## Appendix: Convergence of density-coupled flare bias correction

### Conventions and model

Dark lines of mask width $w$ repeat with pitch $p$. Both lengths are quoted at wafer scale; on the mask, which the scanner reduces by a factor of 4, they measure $4w$ and $4p$. The absorber is taken as perfectly dark, and $d$ denotes the clear fraction of the area.

Stray light adds a background $F$, in units of the open-field intensity. It is the convolution of the density map with a scatter kernel of total weight $T$. If the density is the same throughout the range of the kernel, $d$ leaves the integral and

$$F = T\,d .$$

A dark line prints where the intensity stays below a threshold. Added background shrinks that region, so the printed width $\mathrm{CD}$ falls as $F$ rises. The model is linear:

$$\mathrm{CD}(w,F) = L + M\,(w-L) - S\,F .$$

Here $L<p$ is the target width, $M=\partial\mathrm{CD}/\partial w>0$ is the mask error factor at fixed flare, and $S=|\partial\mathrm{CD}/\partial F|>0$ is the flare sensitivity at fixed mask width. The dose is set so that a mask width $L$ prints at $L$ without flare.

Each correction step computes the density from the current width $w_n$, then the flare $F_n$, then the width that prints on target under this flare:

$$w_{n+1} = L + \frac{S}{M}\,F_n ,\qquad w_0 = L .$$

The bias is $w-L$. The abbreviation $q = ST/(Mp)$ is used throughout.

The example has lines of 22 nm on a pitch of 64 nm in an EUV scanner with 8 percent scatter, taken as $T$. The sensitivities are assumed: $M$ = 1.5 and $S$ = 100 nm per unit of $F$. The numerical results therefore belong to this model.

### Wrong attempt

**This derivation is wrong, and so is its conclusion.** It takes the pitch from the mask layout, $P=4p$, and the line width from the wafer-scale target, and writes

$$d_\times = 1-\frac{w}{P} = 1-\frac{w}{4p}. \qquad\text{(wrong)}$$

The correction step then becomes

$$w_{n+1} = L + \frac{ST}{M}\left(1-\frac{w_n}{4p}\right) = L + qp - \frac{q}{4}\,w_n .$$

Its slope is $-q/4$. The attempt concludes that the correction contracts by $ST/(4Mp)$ per step and converges if $ST/(Mp)<4$. Setting $w_{n+1}=w_n=w_\times$ gives its final mask width:

$$w_\times = \frac{L+qp}{1+q/4}. \qquad\text{(wrong)}$$

### The symptom

Let the lines widen until they touch, $w=p$. The absorber then covers the whole field and the clear fraction must be zero. The attempt gives $d_\times = 1-1/4 = 3/4$: a fully dark mask would still send out three quarters of the open-field flare.

A second check is a change of scale. A clear fraction is a ratio of areas and cannot change when the whole pattern is magnified. Magnifying both lengths by 4 leaves $w/p$ unchanged, whereas the attempt magnifies the pitch alone.

### The faulty line

The fault is $d_\times=1-w/P$, which divides a wafer-scale width by a mask-scale pitch. With both lengths on the same scale,

$$d = 1-\frac{4w}{4p} = 1-\frac{w}{p}.$$

The kernel, the linear printing model and the update rule need no change.

### Mended derivation

Inserting the correct density into $F_n=Td_n$ and then into the update rule gives

$$w_{n+1} = L + \frac{ST}{M}\left(1-\frac{w_n}{p}\right) = L + q\,(p-w_n).$$

The fixed point satisfies $w_*=L+q(p-w_*)$, hence

$$w_* = \frac{L+qp}{1+q},\qquad w_*-L = \frac{q\,(p-L)}{1+q}.$$

It is unique because $1+q>0$. Subtracting the fixed-point equation from the update rule gives

$$w_{n+1}-w_* = -q\,(w_n-w_*),\qquad w_n-w_* = (-q)^n\,(L-w_*).$$

The distance from the solution is multiplied by $q$ at each step, and its sign alternates. The iteration therefore converges if

$$\boxed{\,q=\frac{ST}{Mp}<1\,}$$

For $q=2$, which the wrong criterion accepts, the distance doubles at each step and the iteration diverges.

**Sensitivities that vary.** The same number is an upper bound on the contraction factor when the printing model is curved. Let $\mathrm{CD}(w,F)$ be continuously differentiable with $\mathrm{CD}(L,0)=L$. On the interval $J=[L,u]$ with $u=L+q(p-L)$, and for $0\le F\le T(1-L/p)$, let

$$\frac{\partial\mathrm{CD}}{\partial w}\ge M>0,\qquad -S\le\frac{\partial\mathrm{CD}}{\partial F}\le 0,\qquad q=\frac{ST}{Mp}<1 .$$

At the lower end of $J$, $\mathrm{CD}(L,F)\le L$. At the upper end,

$$\mathrm{CD}(u,F)\ge L+Mq(p-L)-ST\left(1-\frac{L}{p}\right)=L .$$

Since $\mathrm{CD}$ increases with $w$, exactly one width $g(F)$ in $J$ prints on target. Implicit differentiation gives

$$0\le g'(F) = -\frac{\partial\mathrm{CD}/\partial F}{\partial\mathrm{CD}/\partial w}\le\frac{S}{M}.$$

The step $w\mapsto g\big(T(1-w/p)\big)$ thus maps $J$ into itself with a slope between $-q$ and $0$. By the contraction mapping theorem it has one fixed point in $J$, and the iteration converges to it from any start in $J$.

### Size of the error

In the example, $q$ = 0.0833, so the correct iteration converges. The wrong attempt would report a contraction factor of 0.0208. The two sequences of mask widths, at wafer scale, are:

| Step $n$ | Correct $w_n$ (nm) | Wrong $w_n$ (nm) |
|---|---|---|
| 0 | 22.000 | 22.000 |
| 1 | 25.500 | 26.875 |
| 2 | 25.208 | 26.773 |
| 3 | 25.233 | 26.776 |
| Limit | 25.231 | 26.776 |

Both sequences settle, so convergence alone does not reveal the fault. At the starting width the correct density is 0.656, and the wrong one is 0.914. The final bias should be 3.23 nm; the attempt gives 4.78 nm. Its mask lines are too wide by 1.54 nm at wafer scale, or 6.18 nm on the mask.

Setting $w_{n+1}=w_n$ in the two update rules gives the final biases $w_*-L$ and $w_\times-L$, plotted here against the pitch for a fixed target width of 22 nm, $T$ = 8 percent, $M$ = 1.5 and $S$ = 100 nm per unit of $F$. The correct bias vanishes where the target lines touch, $p=L$, whereas the wrong one stays well above zero there. The gap between the curves narrows as the pitch grows, so the fault costs most in dense patterns.

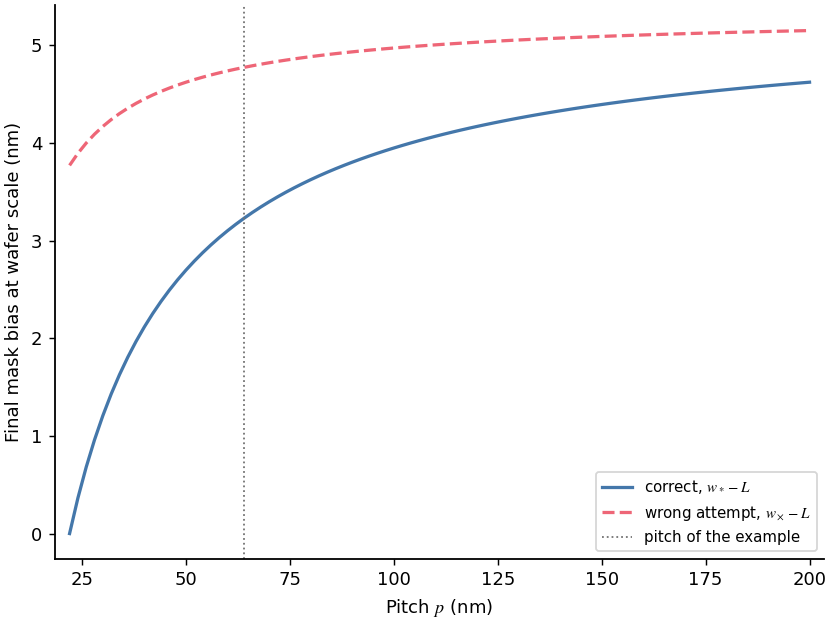

The printed error follows by exposing the wrong mask width to the flare it really produces, $T(1-w_\times/p)$:

$$\mathrm{CD}-L = M(w_\times-L)-ST\left(1-\frac{w_\times}{p}\right) = \frac{3}{4}\,\frac{ST\,w_\times}{p}.$$

The last form is $S$ times the overestimate of the flare, $T(d_\times-d)$ at $w=w_\times$. The lines print 2.51 nm too wide, which is 11.4 percent of the target width.